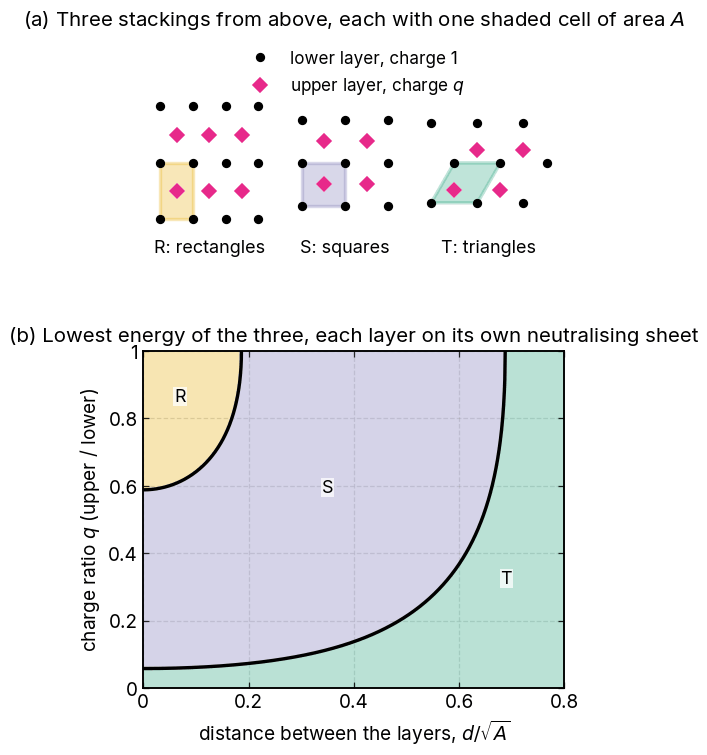

**Competing stackings in a classical charge bilayer.** Two layers of static point charges, with equal cell area $A$ and charges 1 and $q$, can lower their energy within each layer or between the layers, and no single stacking does both best. With each layer on its own neutralising sheet, the Coulomb energy per cell, in units of $1/\sqrt A$, is

$$E=(1+q^2)\,W+q\,I(d),$$

where $W$ belongs to one layer of unit charges and $I$ to the coupling across the distance $d$. Lattice sums give $W=-1.848$ for R, $-1.950$ for S and $-1.961$ for T.

*Triangles* (T) have the lowest $W$ and prevail when the coupling is weak, through small $q$ or large $d$. *Rectangles* (R) have the highest $W$, but their sides are in the ratio $\sqrt3$, so at $d=0$ and $q=1$ the two layers merge into a single triangular lattice. *Squares* (S) hold the ground between.

Two stackings are degenerate where

$$q+\frac1q=\frac{\Delta I}{\Delta W},$$

the coupling gained over the in-layer energy paid. The heights at which the two boundaries in (b) meet the left axis turn this sum into about 17 for S against T and 2.3 for R against S. Multiplied by the costs $\Delta W=0.011$ and $0.102$, both give a gain of about 0.2. The thresholds in $q$ thus lie far apart chiefly because rectangles cost some ten times more to form from squares than squares from triangles, while the coupling gains are similar.

The sum $q+1/q$ has its minimum, 2, at $q=1$, which is why both boundaries run vertically into the top edge. Beyond the distance where a boundary ends there, no charge ratio can restore the stacking on its left.

The map ranks three fixed shapes. Rectangles of other proportions or rhombic cells, if admitted, could displace them in parts of it.